# Conjugation, conventions and the sublevel sum rule

## 1. Premises and conventions

**States.** Angular momentum $\hat{\mathbf J}$ is measured in units of $\hbar$. The states $|jm\rangle$ are orthonormal and carry Condon–Shortley phases:

$$\hat J_z|jm\rangle=m|jm\rangle,\qquad \hat J_\pm|jm\rangle=\sqrt{j(j+1)-m(m\pm1)}\;|j,m\pm1\rangle .$$

In a bra or ket, $j$ names a whole multiplet, further quantum numbers included. Write $[j]=2j+1$.

**Tensors.** A spherical tensor of integer rank $k$ is a set of operators $T^k_q$, $q=-k,\dots,k$, with

$$[\hat J_z,T^k_q]=qT^k_q,\qquad [\hat J_\pm,T^k_q]=c_\pm(q)\,T^k_{q\pm1},\qquad c_\pm(q)=\sqrt{k(k+1)-q(q\pm1)} . \tag{1}$$

A vector operator $\mathbf V$ gives a tensor of rank 1 through

$$V_0=V_z,\qquad V_{\pm1}=\mp\frac{V_x\pm iV_y}{\sqrt2}. \tag{2}$$

**3j symbols.** They are real and are defined from the Clebsch–Gordan coefficients by

$$\langle j_1m_1\,j_2m_2|j_3m_3\rangle=(-1)^{j_1-j_2+m_3}\sqrt{[j_3]}\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&-m_3\end{pmatrix}. \tag{3}$$

Three standard properties are used.

- (a) A symbol vanishes unless its lower row sums to zero and its upper row obeys the triangle rule: $|j_1-j_2|\le j_3\le j_1+j_2$, with $j_1+j_2+j_3$ an integer.
- (b) Exchanging two columns multiplies a symbol by $(-1)^{j_1+j_2+j_3}$. So does reversing all signs in the lower row.
- (c) If the triangle rule holds and $m_3$, $m_3'$ are projections of $j_3$, then

$$\sum_{m_1,m_2}\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3'\end{pmatrix}=\frac{\delta_{m_3m_3'}}{[j_3]} .$$

**Wigner–Eckart theorem.** For a tensor obeying (1), the dependence of a matrix element on $m$, $q$, $m'$ is that of a 3j symbol. The reduced element is normalised by

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\ -m&q&m'\end{pmatrix}\langle j\Vert T^k\Vert j'\rangle . \tag{4}$$

It is set to zero when $(j,k,j')$ violates the triangle rule. By (a), a nonzero element has $m=m'+q$. Since $k$ is an integer, $j-j'$ is then an integer, also for half-integer $j$ and $j'$.

## 2. The adjoint tensor

Use $\hat J_z^\dagger=\hat J_z$, $\hat J_\pm^\dagger=\hat J_\mp$ and $[X,Y]^\dagger=-[X^\dagger,Y^\dagger]$. Write (1) for the component $-q$, with $\hat J_\mp$ in place of $\hat J_\pm$, and take adjoints. Since $c_\mp(-q)=c_\pm(q)$,

$$[\hat J_z,(T^k_{-q})^\dagger]=q\,(T^k_{-q})^\dagger,\qquad [\hat J_\pm,(T^k_{-q})^\dagger]=-c_\pm(q)\,(T^k_{-(q\pm1)})^\dagger .$$

These are the relations (1), apart from one minus sign. A factor that alternates with $q$ removes it. Hence

$$\bar T^k_q\equiv(-1)^q\,(T^k_{-q})^\dagger \tag{5}$$

is a tensor of rank $k$, and (4) applies to it. Call $T^k$ **self-adjoint** if $\bar T^k=T^k$, that is, if

$$(T^k_q)^\dagger=(-1)^q\,T^k_{-q}. \tag{6}$$

A vector with Hermitian Cartesian components is self-adjoint. Indeed (2) gives $V_0^\dagger=V_0$ and $V_{\pm1}^\dagger=\mp(V_x\mp iV_y)/\sqrt2=-V_{\mp1}$.

## 3. Conjugation of the reduced element

**Step 1.** By the definition of the adjoint and by (5),

$$\langle jm|T^k_q|j'm'\rangle^*=\langle j'm'|(T^k_q)^\dagger|jm\rangle=(-1)^q\langle j'm'|\bar T^k_{-q}|jm\rangle .$$

**Step 2.** Insert (4) on both sides. The phases and the 3j symbols are real, so

$$(-1)^{j-m}\begin{pmatrix}j&k&j'\\ -m&q&m'\end{pmatrix}\langle j\Vert T^k\Vert j'\rangle^*=(-1)^{q+j'-m'}\begin{pmatrix}j'&k&j\\ -m'&-q&m\end{pmatrix}\langle j'\Vert\bar T^k\Vert j\rangle .$$

**Step 3.** In the right-hand symbol exchange the outer columns, then reverse the lower row. By (b) this gives the factor $(-1)^{2(j+k+j')}=1$:

$$\begin{pmatrix}j'&k&j\\ -m'&-q&m\end{pmatrix}=\begin{pmatrix}j&k&j'\\ -m&q&m'\end{pmatrix}.$$

**Step 4.** If the triangle rule holds, (c) shows that this symbol is nonzero for some $m$, $q$, $m'$. Cancel it. With $m=m'+q$ the remaining phase is

$$(-1)^{j-m-q-j'+m'}=(-1)^{j-j'-2q}=(-1)^{j-j'} .$$

Therefore $\langle j'\Vert\bar T^k\Vert j\rangle=(-1)^{j-j'}\langle j\Vert T^k\Vert j'\rangle^*$. If the triangle rule fails, both reduced elements are zero. For a self-adjoint tensor,

$$\boxed{\;\langle j'\Vert T^k\Vert j\rangle=(-1)^{j-j'}\,\langle j\Vert T^k\Vert j'\rangle^*\;} \tag{7}$$

Three consequences follow for such a tensor.

- The reduced element of a multiplet with itself is real.
- If $j-j'$ is odd, a real reduced element changes sign when bra and ket are exchanged.
- The **line strength** is symmetric in the two multiplets:

$$S(j,j')\equiv|\langle j\Vert T^k\Vert j'\rangle|^2=|\langle j'\Vert T^k\Vert j\rangle|^2 . \tag{8}$$

## 4. Dependence on conventions

In this section $T^k$ is self-adjoint.

**Normalisation.** Define a second reduced element, written with round brackets, by

$$\langle jm|T^k_q|j'm'\rangle=\langle j'm'\,kq|jm\rangle\,(j\Vert T^k\Vert j') .$$

Apply (3) and exchange the outer columns:

$$\langle j'm'\,kq|jm\rangle=(-1)^{j'-k+m}(-1)^{j+k+j'}\sqrt{[j]}\begin{pmatrix}j&k&j'\\ -m&q&m'\end{pmatrix}.$$

The total exponent is $2j'+j+m$. It exceeds $j-m$ by $2(j'+m)$, which is even because $j'+m$ is an integer. The phase is thus that of (4), and

$$\langle j\Vert T^k\Vert j'\rangle=\sqrt{[j]}\;(j\Vert T^k\Vert j') . \tag{9}$$

The factor belongs to the multiplet in the bra. Substitution in (7) gives

$$(j'\Vert T^k\Vert j)=(-1)^{j-j'}\sqrt{\frac{[j]}{[j']}}\;(j\Vert T^k\Vert j')^* . \tag{10}$$

For $j\ne j'$, a nonzero round-bracket element changes its modulus when bra and ket are exchanged.

**Phase of the tensor.** Put $U^k_q=i^kT^k_q$. Taking the adjoint turns $i^k$ into $(-1)^k i^k$, so (6) and (7) become

$$(U^k_q)^\dagger=(-1)^{k-q}U^k_{-q},\qquad \langle j'\Vert U^k\Vert j\rangle=(-1)^{j-j'+k}\langle j\Vert U^k\Vert j'\rangle^* .$$

The sign in the conjugation rule is thus tied to the form of the adjoint relation. The line strength is unchanged.

**Phase of the states.** The change $|jm\rangle\to e^{i\chi_j}|jm\rangle$, with one real $\chi_j$ per multiplet, preserves the Condon–Shortley phases. It multiplies $\langle j\Vert T^k\Vert j'\rangle$ by $e^{i(\chi_{j'}-\chi_j)}$ and $\langle j'\Vert T^k\Vert j\rangle$ by the conjugate factor. The phase of a single element between different multiplets is therefore a matter of choice. Equations (7) and (8) are unaffected.

## 5. The sublevel sum rule

Take two sublevels $m'$, $m''$ of the multiplet $j'$. Insert (4) twice and sum over $q$ and $m$. The phase $(-1)^{j-m}$ occurs squared and drops out:

$$\sum_{q,m}\langle jm|T^k_q|j'm'\rangle^*\langle jm|T^k_q|j'm''\rangle=|\langle j\Vert T^k\Vert j'\rangle|^2\sum_{q,m}\begin{pmatrix}j&k&j'\\ -m&q&m'\end{pmatrix}\begin{pmatrix}j&k&j'\\ -m&q&m''\end{pmatrix}.$$

As $m$ runs over its range, so does $-m$. Property (c) then gives

$$\sum_{q,m}\langle jm|T^k_q|j'm'\rangle^*\langle jm|T^k_q|j'm''\rangle=\frac{|\langle j\Vert T^k\Vert j'\rangle|^2}{[j']}\,\delta_{m'm''} . \tag{11}$$

The diagonal case is the sum rule:

$$\boxed{\;\sum_{q,m}|\langle jm|T^k_q|j'm'\rangle|^2=\frac{|\langle j\Vert T^k\Vert j'\rangle|^2}{[j']}\quad\text{for every }m'\;} \tag{12}$$

Its proof did not use (6). The denominator is the dimension of the multiplet whose sublevel is held fixed.

**Superpositions.** Let $|\psi\rangle=\sum_{m'}a_{m'}|j'm'\rangle$ be normalised. The cross terms vanish by (11), so (12) holds with $|\psi\rangle$ in place of $|j'm'\rangle$. Averaging over states extends it to any mixture within the multiplet.

**Total strength.** Summing (12) over the $[j']$ values of $m'$ gives

$$\sum_{q,m,m'}|\langle jm|T^k_q|j'm'\rangle|^2=|\langle j\Vert T^k\Vert j'\rangle|^2 .$$

So the line strength is the sum over all sublevel pairs and components.

**Reverse direction.** For a self-adjoint tensor, exchange the multiplets in (12) and use (8):

$$\sum_{q,m'}|\langle j'm'|T^k_q|jm\rangle|^2=\frac{S(j,j')}{[j]}\quad\text{for every }m. \tag{13}$$

**Closure.** For a Hermitian vector, (2) gives $\sum_qV_q^\dagger V_q=\mathbf V\cdot\mathbf V$. Sum (12) over a complete set of multiplets $j$:

$$\frac{1}{[j']}\sum_jS(j,j')=\langle j'm'|\mathbf V\cdot\mathbf V|j'm'\rangle . \tag{14}$$

## 6. Spontaneous emission

**Premises.** SI units are used.

1. The emitter is at rest in free space. Its upper level $J'$ and lower level $J$ are each degenerate in their projections $M'$ and $M$, and are separated by $\hbar\omega$.
2. The coupling is electric dipole, $H'=-\mathbf d\cdot\mathbf E$, with $\mathbf d$ a Hermitian vector operator. The field is taken at the position of the emitter, whose size is assumed small compared with $c/\omega$.
3. The field starts in its vacuum state. The coupling is weak, and rates follow from Fermi's golden rule.

**One mode.** In a periodic box of volume $L^3$, a mode $s$ has frequency $\omega_s$ and a real unit polarisation vector $\mathbf e_s$. The field at the origin is

$$\mathbf E=i\sum_s\sqrt{\frac{\hbar\omega_s}{2\varepsilon_0L^3}}\;\mathbf e_s\,(a_s-a_s^\dagger).$$

Put $\mathbf D=\langle JM|\mathbf d|J'M'\rangle$. The squared matrix element for creating one photon in a resonant mode is

$$|H'_{fi}|^2=\frac{\hbar\omega}{2\varepsilon_0L^3}\,|\mathbf e_s\cdot\mathbf D|^2 .$$

**Mode density.** For one polarisation there are $L^3\kappa^2\,d\kappa\,d\Omega/(2\pi)^3$ modes with wave number in $d\kappa$ and direction in $d\Omega$. The photon energy is $\hbar c\kappa$. The number per unit energy and solid angle is therefore $\rho=L^3\omega^2/[(2\pi)^3\hbar c^3]$.

**Golden rule.** The box volume cancels:

$$\frac{d\Gamma_s}{d\Omega}=\frac{2\pi}{\hbar}|H'_{fi}|^2\rho=\frac{\omega^3}{8\pi^2\varepsilon_0\hbar c^3}\,|\mathbf e_s\cdot\mathbf D|^2 .$$

**Polarisations and directions.** The two polarisation vectors and the photon direction $\mathbf n$ form an orthonormal triad. The polarisation sum is thus $|\mathbf D|^2-|\mathbf n\cdot\mathbf D|^2$. With $\int n_an_b\,d\Omega=(4\pi/3)\delta_{ab}$,

$$\int\left(|\mathbf D|^2-|\mathbf n\cdot\mathbf D|^2\right)d\Omega=\frac{8\pi}{3}|\mathbf D|^2 .$$

**Spherical components.** For complex $D_x$ and $D_y$,

$$\tfrac12|D_x+iD_y|^2+\tfrac12|D_x-iD_y|^2=|D_x|^2+|D_y|^2 .$$

By (2), $|\mathbf D|^2=\sum_q|D_q|^2$. The rate between two sublevels is then

$$\Gamma(M'\to M)=K\sum_q|\langle JM|d_q|J'M'\rangle|^2,\qquad K\equiv\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}. \tag{15}$$

**Sum over final sublevels.** The final states are orthogonal, so their rates add. The sum of (15) over $M$ is $K$ times the left side of (12):

$$\boxed{\;A_{J'\to J}=\frac{\omega^3\,|\langle J\Vert d\Vert J'\rangle|^2}{3\pi\varepsilon_0\hbar c^3\,[J']}\;} \tag{16}$$

Here $J'$ is the **upper** level. No average over $M'$ was taken. Every upper sublevel decays at this total rate, and by (11) so does every superposition or mixture of them. By (8), the order of bra and ket in (16) is immaterial.

In the round-bracket normalisation the order matters. Equation (9) gives

$$A_{J'\to J}=K\,\frac{[J]}{[J']}\,|(J\Vert d\Vert J')|^2=K\,|(J'\Vert d\Vert J)|^2 . \tag{17}$$

## 7. Absorption and the degeneracy ratio

Replace the vacuum by isotropic, unpolarised, incoherent radiation with mean occupation $\bar n$ per mode, taken as constant across the line. The squared element of $a_s^\dagger$ gains a factor $\bar n+1$, and that of $a_s$ is $\bar n$. The mode sum of Section 6 is unchanged. Using (12) downward and (13) upward, the rates out of any one sublevel are

$$W_\downarrow=(\bar n+1)A_{J'\to J},\qquad W_\uparrow=\bar n\,K\frac{S(J,J')}{[J]}=\bar n\,\frac{[J']}{[J]}\,A_{J'\to J}.$$

The two flows balance when the total level populations obey $N_{J'}W_\downarrow=N_JW_\uparrow$. For the Planck occupation $\bar n=1/(e^{\hbar\omega/k_BT}-1)$ at temperature $T$, this gives

$$\frac{N_{J'}}{N_J}=\frac{[J']}{[J]}\,\frac{\bar n}{\bar n+1}=\frac{[J']}{[J]}\,e^{-\hbar\omega/k_BT}.$$

This is the Boltzmann ratio. The line strength cancels by (8), and the degeneracies come from the sum rule.

## 8. The rigid linear rotor

**Model.** The rotor has no spin and no angular momentum about its axis. Its energies are $BJ(J+1)$, and its states are the spherical harmonics $Y_{JM}(\theta,\phi)$ of the axis direction. A permanent dipole $\mu$ lies along the axis, so

$$d_0=\mu\cos\theta,\qquad d_{\pm1}=\mp\frac{\mu}{\sqrt2}\sin\theta\,e^{\pm i\phi},\qquad\text{that is,}\quad d_q=\mu\sqrt{\frac{4\pi}{3}}\,Y_{1q}.$$

The dipole is odd under inversion, and $Y_{JM}$ has parity $(-1)^J$. Elements within one level therefore vanish. With the triangle rule, this leaves $J'-J=\pm1$.

**Reduced elements.** One nonzero matrix element fixes each of them. Take $Y_{l0}=\sqrt{[l]/4\pi}\,P_l(\cos\theta)$ and the Legendre recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$. For $J'\ge1$, orthonormality gives

$$\langle J'-1,0|d_0|J',0\rangle=\langle J',0|d_0|J'-1,0\rangle=\frac{\mu J'}{\sqrt{(2J'-1)(2J'+1)}} .$$

The required 3j symbols have the standard closed form

$$\begin{pmatrix}J'-1&1&J'\\0&0&0\end{pmatrix}=\begin{pmatrix}J'&1&J'-1\\0&0&0\end{pmatrix}=(-1)^{J'}\sqrt{\frac{J'}{(2J'-1)(2J'+1)}} .$$

The phase in (4) is $(-1)^{J'-1}$ for the first element and $(-1)^{J'}$ for the second. Division yields

$$\langle J'-1\Vert d\Vert J'\rangle=-\mu\sqrt{J'},\qquad \langle J'\Vert d\Vert J'-1\rangle=+\mu\sqrt{J'} . \tag{18}$$

The opposite signs agree with (7), which was not used to find them. Closure (14) is satisfied too: the lower and upper neighbours of $J'$ contribute $\mu^2J'$ and $\mu^2(J'+1)$, and their sum divided by $[J']$ is $\mu^2=\mathbf d\cdot\mathbf d$.

**Sublevel pattern.** For $J'=2$ and $J=1$, equations (4) and (18) give these values of $\sum_q|\langle 1M|d_q|2M'\rangle|^2/\mu^2$:

| $M'$ | $M=-1$ | $M=0$ | $M=+1$ | Row sum |
|---|---|---|---|---|
| $+2$ | 0 | 0 | 2/5 | 2/5 |
| $+1$ | 0 | 1/5 | 1/5 | 2/5 |
| $0$ | 1/15 | 4/15 | 1/15 | 2/5 |
| $-1$ | 1/5 | 1/5 | 0 | 2/5 |
| $-2$ | 2/5 | 0 | 0 | 2/5 |
| Column sum | 2/3 | 2/3 | 2/3 | 2 |

The branching depends on $M'$, but the row sums do not, as (12) requires. The column sums obey (13), and the grand total is $S/\mu^2=2$.

**Rate.** The transition $J'\to J'-1$ has $\hbar\omega=2BJ'$. Inserting (18) in (16) gives

$$A_{J'\to J'-1}=\frac{\omega^3\mu^2}{3\pi\varepsilon_0\hbar c^3}\,\frac{J'}{2J'+1}=\frac{8B^3\mu^2}{3\pi\varepsilon_0\hbar^4c^3}\,\frac{J'^4}{2J'+1}. \tag{19}$$

## 9. Numerical illustration: CO, $J=1\to0$

Model CO by the rotor of Section 8, with an assumed rotational constant $B/h$ = 58 GHz and an assumed dipole moment $\mu$ = 0.1 D, that is, 3.34 × 10⁻³¹ C m. The numbers below belong to this model.

**Frequency.** The line lies at $\nu=2B/h$ = 116 GHz. Its wavelength is 2.58 mm, and $\omega$ = 7.29 × 10¹¹ s⁻¹.

**Sublevel elements.** With $Y_{00}=1/\sqrt{4\pi}$ and $Y_{1q}=(-1)^qY_{1,-q}^*$,

$$\langle00|d_q|1M'\rangle=\frac{\mu}{\sqrt3}\int Y_{1q}Y_{1M'}\,d\Omega=(-1)^q\frac{\mu}{\sqrt3}\,\delta_{q,-M'} .$$

Each of the three upper sublevels decays through one component, $q=-M'$, with an element of modulus 0.0577 D. Each gives $\mu^2/3$ for the left side of (12).

**Reduced elements.** Equations (18) and (9) give four values. Their weights in $A/K$ follow from (16) and (17).

| Element | Formula | Value (D) | Weight of its square | $A/K$ |
|---|---|---|---|---|
| $\langle0\Vert d\Vert1\rangle$ | $-\mu$ | −0.100 | $1/[J']=1/3$ | $\mu^2/3$ |
| $\langle1\Vert d\Vert0\rangle$ | $+\mu$ | 0.100 | $1/[J']=1/3$ | $\mu^2/3$ |
| $(0\Vert d\Vert1)$ | $-\mu$ | −0.100 | $[J]/[J']=1/3$ | $\mu^2/3$ |
| $(1\Vert d\Vert0)$ | $+\mu/\sqrt3$ | 0.0577 | $1$ | $\mu^2/3$ |

**Result.** All four entries give the same rate,

$$A_{1\to0}=\frac{\omega^3\mu^2}{9\pi\varepsilon_0\hbar c^3},$$

which equals **6.06 × 10⁻⁸ s⁻¹**. Omitting $[J']$ from (16) would add the rates of the three sublevels and give 1.82 × 10⁻⁷ s⁻¹, three times too large. Inserting $(1\Vert d\Vert0)$ in (16) would divide by the degeneracy twice and give 2.02 × 10⁻⁸ s⁻¹, three times too small.

The emission rate $A_{J'\to J'-1}$ of (19) is plotted against the upper level $J'$ for $B/h$ = 58 GHz and $\mu$ = 0.1 D, together with the results of these two mistakes; only integer $J'$ are physical. The wrong curves lie above and below the correct one by the factor $[J']=2J'+1$, so the error grows from 3 at $J'=1$ to 21 at $J'$ = 10.

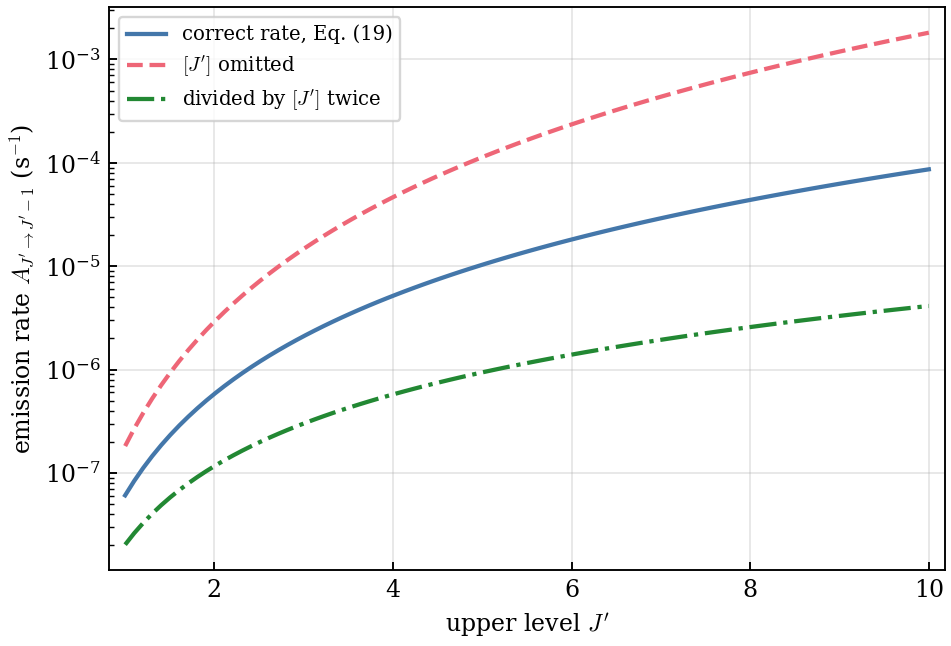

The level $J=0$ is the sole rotor level below $J'=1$. The radiative lifetime of each upper sublevel in vacuum is therefore $\tau=1/A_{1\to0}$ = 1.65 × 10⁷ s.